In this microkinetic model of silicon-germanium growth from hydride gases, adsorption needs two free sites, so growth scales as $(1-\theta)^2$, with $\theta$ the hydrogen coverage. Hydrogen leaves at a rate $k_d\theta$. Each crossing in (a) is a steady state, and its height tracks the growth rate at that temperature.

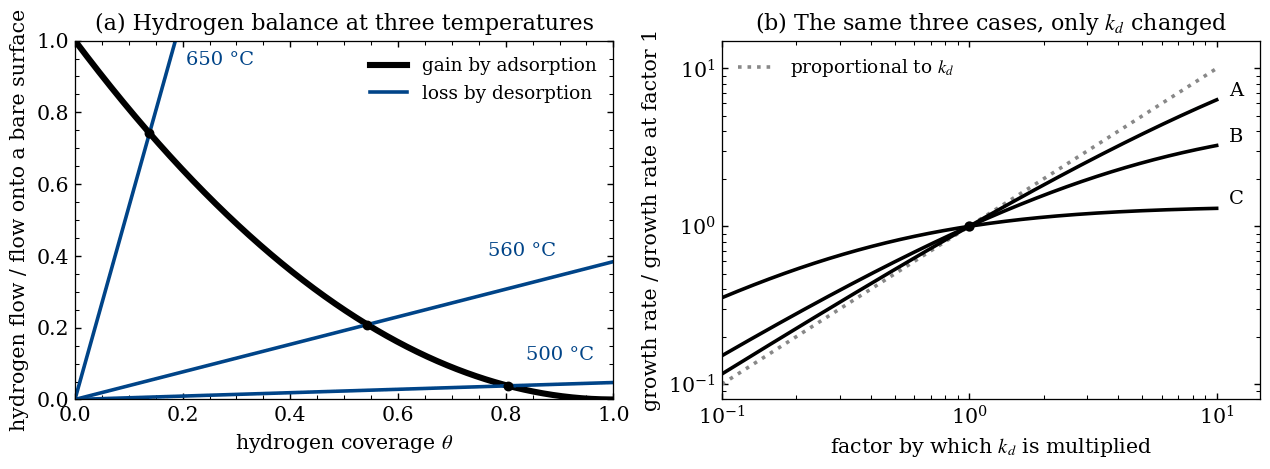

**1. Which curve in (b) belongs to 650 °C?**

C. Raising $k_d$ steepens the blue line, but this crossing is already near the top of the black curve and can gain little height.

**2. Where must that curve level off?**

At the reciprocal of the crossing's height in (a), about 1.35. An infinitely fast desorption would leave the surface bare, at height 1.

**3. Desorption's degree of rate control is $X_d=\partial\ln(\text{growth rate})/\partial\ln k_d$, the slope in (b) at the dot. Can (a) predict it?**

Yes. Differentiating the balance $(1-\theta)^2\propto k_d\theta$ gives $X_d=2\theta/(1+\theta)$. The coverage read at the 560 °C crossing gives 0.7, the slope of B at the dot.

**4. At what coverage do adsorption and desorption share control equally?**

Setting $X_d=1/2$ gives $\theta=1/3$, not one half. On the black curve this point lies between the 560 and 650 °C crossings: desorption still holds half the control with two thirds of the sites free.

Timing: the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
